\section*{How the greatest measurable thickness of a metal film responds to changes}

The thicker an absorbing film is, the less light returns from its lower interface. Beyond a thickness $d_{\max}$ an ellipsometer cannot tell the film from a semi-infinite sample of the same metal. We derive $d_{\max}$, change one condition at a time, and predict the shift first by reasoning and then by calculation.

\subsection*{Model and conventions}

A plane wave of vacuum wavelength $\lambda$ falls at an angle $\varphi$ to the normal from the ambient (medium 0) on a film of thickness $d$ (medium 1), which lies on a semi-infinite underlayer (medium 2). The media are homogeneous, isotropic and nonmagnetic, and the interfaces are flat and abrupt. Fields vary as $e^{-i\omega t}$. The relative permittivities are $\varepsilon_0=1$ and $\varepsilon_j=(n_j+ik_j)^2$ with $n_j,k_j>0$ for $j=1,2$. We define
\begin{equation}
q_j=\sqrt{\varepsilon_j-\sin^2\varphi},\qquad \kappa=\operatorname{Im}q_1,
\end{equation}
with $q_0=\cos\varphi$ and $\operatorname{Im}q_{1,2}>0$. The Fresnel coefficients are
\begin{equation}
r_{jl}^{s}=\frac{q_j-q_l}{q_j+q_l},\qquad
r_{jl}^{p}=\frac{\varepsilon_l q_j-\varepsilon_j q_l}{\varepsilon_l q_j+\varepsilon_j q_l}.
\end{equation}
For either polarisation the multiple reflections sum to
\begin{equation}\label{eq:airy}
r=\frac{r_{01}+r_{12}X}{1+r_{01}r_{12}X},\qquad X=e^{4\pi i q_1d/\lambda}.
\end{equation}
The ellipsometer measures $\rho=r^p/r^s=\tan\Psi\,e^{i\Delta}$, which tends to $\rho_\infty=r_{01}^p/r_{01}^s$ for a thick film. We take the permittivities, and hence $\rho_\infty$, as known. The thickness counts as measurable while $|\rho/\rho_\infty-1|\ge\delta$, where $\delta$ is the relative resolution.

\subsection*{The thickness limit}

With $a=r_{12}/r_{01}$ and $b=r_{01}r_{12}$ for each polarisation, Eq.~\eqref{eq:airy} reads $r/r_{01}=(1+aX)/(1+bX)$. Dividing the $p$ expression by the $s$ expression gives
\begin{equation}\label{eq:full}
\frac{\rho}{\rho_\infty}-1=\frac{CX+DX^2}{(1+b_pX)(1+a_sX)},
\end{equation}
where $D=a_pb_s-b_pa_s$ and
\begin{equation}\label{eq:C}
C=r_{12}^p\,\frac{1-(r_{01}^p)^2}{r_{01}^p}-r_{12}^s\,\frac{1-(r_{01}^s)^2}{r_{01}^s}.
\end{equation}
For a nearly opaque film, $|X|\ll1$, we keep the term linear in $X$, so that $|\rho/\rho_\infty-1|\approx|C|e^{-4\pi\kappa d/\lambda}$. Setting this equal to $\delta$ gives, for $\delta\ll|C|$,
\begin{equation}\label{eq:dmax}
d_{\max}=L\ln\frac{|C|}{\delta},\qquad L=\frac{\lambda}{4\pi\kappa}.
\end{equation}
The next order multiplies $CX$ by $1+(D/C-b_p-a_s)X$. To first order in $\delta/|C|$ it moves the limit by at most $L\,|D/C-b_p-a_s|\,\delta/|C|$.

To see what controls $C$, insert the Fresnel coefficients:
\begin{equation}
\frac{1-(r_{01}^s)^2}{r_{01}^s}=\frac{4q_0q_1}{1-\varepsilon_1},\qquad
\frac{1-(r_{01}^p)^2}{r_{01}^p}=\frac{4\varepsilon_1q_0q_1}{(\varepsilon_1-1)(\varepsilon_1\cos^2\varphi-\sin^2\varphi)},
\end{equation}
\begin{equation}\label{eq:r12}
r_{12}^s=\frac{\varepsilon_1-\varepsilon_2}{(q_1+q_2)^2},\qquad
r_{12}^p=-r_{12}^s\,\frac{q_1q_2-\sin^2\varphi}{q_1q_2+\sin^2\varphi}.
\end{equation}
Over a common denominator Eq.~\eqref{eq:C} becomes
\begin{equation}\label{eq:fact}
C=4q_1r_{12}^s\,GW,\qquad
G=\frac{\sin^2\varphi\cos\varphi}{\varepsilon_1\cos^2\varphi-\sin^2\varphi},
\end{equation}
\begin{equation}
W=\frac{\varepsilon_1(1+\cos^2\varphi)-\sin^2\varphi-(\varepsilon_1+1)q_1q_2}{(\varepsilon_1-1)(q_1q_2+\sin^2\varphi)}.
\end{equation}

\subsection*{Baseline and question}

Our model is a metal seed layer on a thick barrier metal, the arrangement of Cu on Ta, measured at $\lambda=633$ nm and $\varphi=70^\circ$. We assume $n_1=0.3$ and $k_1=3.4$ for the film, and $n_2=2.0$ and $k_2=2.0$ for the barrier. All results belong to this model and are not data on the two metals. We also assume $\delta=0.001$, which at fixed $\Psi$ corresponds to $0.057^\circ$ in $\Delta$.

These inputs give $\kappa=3.53$, $L=14.28$ nm, $|C|=0.660$ and
\begin{equation}
d_{\max}=92.7\ \mathrm{nm}.
\end{equation}
The bound on the next-order shift is $0.0065$ nm.

In which direction, and by how much, does $d_{\max}$ move under each of these separate changes?
\begin{itemize}
\item[(a)] The resolution $\delta$ is divided by 10.
\item[(b)] The extinction coefficient $k_1$ is multiplied by 1.1.
\item[(c)] The barrier is replaced by one of permittivity $(\varepsilon_1+\varepsilon_2)/2$.
\item[(d)] The angle is lowered to $45^\circ$.
\item[(e)] The angle is raised to $85^\circ$.
\item[(f)] The wavelength is multiplied by $m=1.5$ at fixed permittivities.
\item[(g)] The wavelength is multiplied by the same $m$, but the film follows an assumed Drude law, with $\varepsilon_2$ fixed.
\end{itemize}

\subsection*{Prediction by reasoning}

Primes mark changed values. Subtracting Eq.~\eqref{eq:dmax} from its primed version gives
\begin{equation}\label{eq:resp}
d'_{\max}-d_{\max}=\left(\frac{L'}{L}-1\right)d_{\max}+L'\ln\frac{|C'|\,\delta}{|C|\,\delta'}.
\end{equation}
A small relative change of $L$ therefore weighs $\ln(|C|/\delta)=6.49$ times as much as the same relative change of $|C|$ or $\delta$. For each estimate we follow one factor and hold the others fixed.

\paragraph{(a) Resolution.} Neither $L$ nor $C$ contains $\delta$. A finer resolution detects a weaker signal, so the limit rises by $L\ln(\delta/\delta')=32.9$ nm.

\paragraph{(b) Extinction.} A larger $k_1$ shortens $L$, so the limit falls. Dropping $n_1$ gives $\kappa^2\approx k_1^2+\sin^2\varphi$ and $L'/L\approx0.915$. At fixed $C$, Eq.~\eqref{eq:resp} predicts a shift of $-7.9$ nm.

\paragraph{(c) Barrier.} The barrier does not enter $L$. The change halves $\varepsilon_1-\varepsilon_2$, the numerator of $r_{12}^s$ in Eq.~\eqref{eq:r12}. The buried interface reflects more weakly, and we expect a shift of $-L\ln2=-9.9$ nm.

\paragraph{(d, e) Angle.} In $\kappa^2\approx k_1^2+\sin^2\varphi$ the angular term is at most 1, against $k_1^2=11.6$, so we hold $L$ fixed and follow $G$ in Eq.~\eqref{eq:fact}. This factor vanishes at normal and at grazing incidence. Dropping $\operatorname{Im}\varepsilon_1$ and writing $u=\cos\varphi$ and $B=-\operatorname{Re}\varepsilon_1-1>0$, we have
\begin{equation}
|G|\approx\frac{u(1-u^2)}{1+Bu^2}.
\end{equation}
Its derivative vanishes where $Bu^4+(B+3)u^2=1$, which places a single maximum at $\varphi=74.6^\circ$. The baseline lies near this maximum, so we expect a large move in either direction to lower the limit. With the complex $\varepsilon_1$, $|G|$ falls from $0.135$ to $0.0560$ in (d) and to $0.0801$ in (e). The predicted shifts $L\ln|G'/G|$ are $-12.6$ nm and $-7.5$ nm.

\paragraph{(f) Wavelength without dispersion.} At fixed permittivities $\kappa$ and $C$ stay the same and $L$ is proportional to $\lambda$. The limit rises by $(m-1)d_{\max}=46.4$ nm.

\paragraph{(g) Wavelength with a Drude film.} The assumed law is
\begin{equation}
\varepsilon_1=1-\frac{(\lambda/\lambda_p)^2}{1+ig},
\end{equation}
where $\lambda_p$ is the plasma wavelength and $g$, the damping rate divided by $\omega$, is proportional to $\lambda$. Matching the baseline $\varepsilon_1$ fixes $\lambda_p=177$ nm and the baseline value $g=0.164$. Dropping $\cos^2\varphi$ in $q_1^2=\cos^2\varphi-(\lambda/\lambda_p)^2/(1+ig)$ and expanding to second order in $g$ gives
\begin{equation}
\kappa\approx\frac{\lambda}{\lambda_p}\left(1-\frac38g^2\right),\qquad
L\approx\frac{\lambda_p}{4\pi}\left(1+\frac38g^2\right).
\end{equation}
The growth of $\kappa$ cancels the factor $\lambda$ in $L$. What remains comes from $g'=mg$ and is a small gain, $\frac38g^2(m^2-1)\,d_{\max}=1.2$ nm.

\subsection*{Prediction by calculation}

We now recompute $L$ and $C$ in full for each change. The last three columns give the shift of $d_{\max}$ in nm: as estimated above, from Eq.~\eqref{eq:dmax}, and from numerical roots of $|\rho/\rho_\infty-1|=\delta$ with the unexpanded Eq.~\eqref{eq:full}.

\begin{center}
\begin{tabular}{lccrrr}
\hline
Change & $L'$ (nm) & $|C'|$ & Estimate & Eq.~\eqref{eq:dmax} & Root \\
\hline
(a) resolution & $14.28$ & $0.660$ & $32.9$ & $32.9$ & $32.9$ \\
(b) extinction & $13.06$ & $0.685$ & $-7.9$ & $-7.4$ & $-7.4$ \\
(c) barrier & $14.28$ & $0.311$ & $-9.9$ & $-10.7$ & $-10.7$ \\
(d) lower angle & $14.51$ & $0.276$ & $-12.6$ & $-11.2$ & $-11.2$ \\
(e) higher angle & $14.22$ & $0.391$ & $-7.5$ & $-7.9$ & $-7.9$ \\
(f) $\lambda$, fixed $\varepsilon_1$ & $21.43$ & $0.660$ & $46.4$ & $46.4$ & $46.4$ \\
(g) $\lambda$, Drude $\varepsilon_1$ & $14.42$ & $0.700$ & $1.2$ & $1.7$ & $1.7$ \\
\hline
\end{tabular}
\end{center}

In all seven cases the estimate has the right sign and lies within 2 nm of the shift from Eq.~\eqref{eq:dmax}. The thickness from that equation lies within 0.1 nm of the numerical root.

The factors held fixed account for the direction of the differences. In (b), $|C|$ rises and offsets part of the loss. In (c), $|q_1+q_2|$ grows and $|C|$ falls by more than half. In (d), $L$ lengthens and reduces the loss, whereas in (e) it shortens and adds to it. In (g), a rise of $|C|$ adds to the gain.

The estimate that follows $|G|$ alone is compared in the figure with the full Eq.~\eqref{eq:dmax} as the angle varies, with $\lambda=633$ nm, $\delta=0.001$ and the permittivities held at their baseline values. Both curves peak near $74.6^\circ$, only slightly above the baseline limit of $92.7$ nm, and fall gradually towards smaller angles and steeply towards grazing incidence. The single factor $G$ thus carries most of the angular dependence, although at small angles the estimate lies a little low because it ignores the lengthening of $L$.

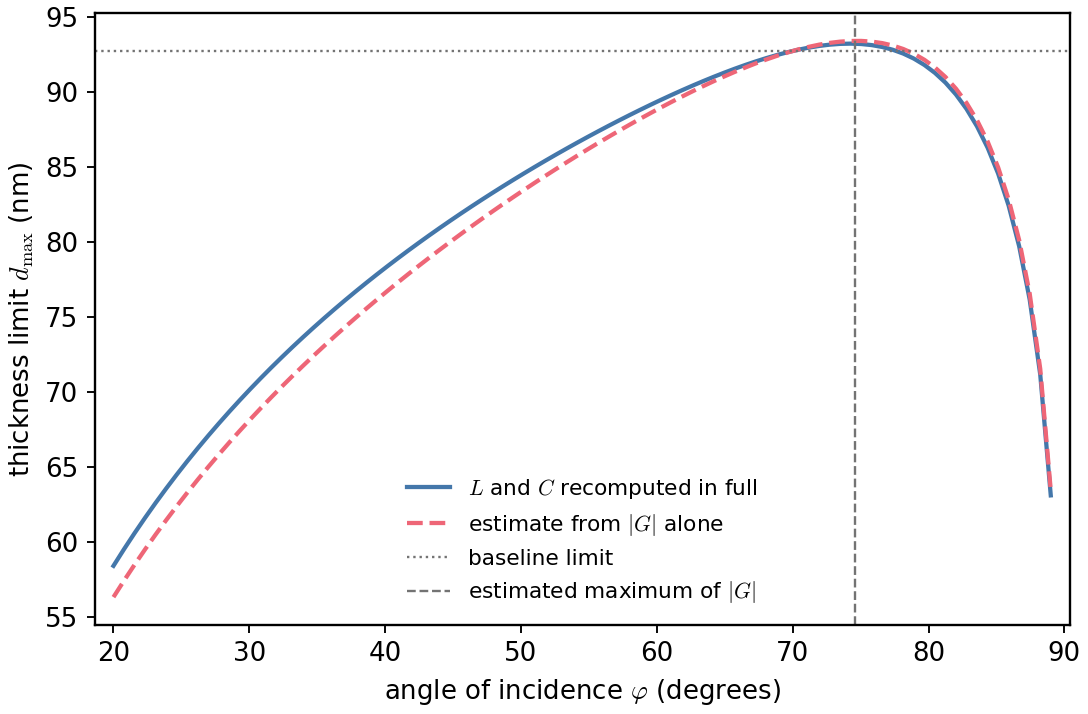

The same change of wavelength gains $46.4$ nm in (f) and $1.7$ nm in (g), so a prediction for a new wavelength needs the dispersion of the film. Resolution acts through the logarithm: doubling $d_{\max}$ by resolution alone requires $\delta'=\delta^2/|C|$, which in this model is finer than the baseline by a factor of $660$.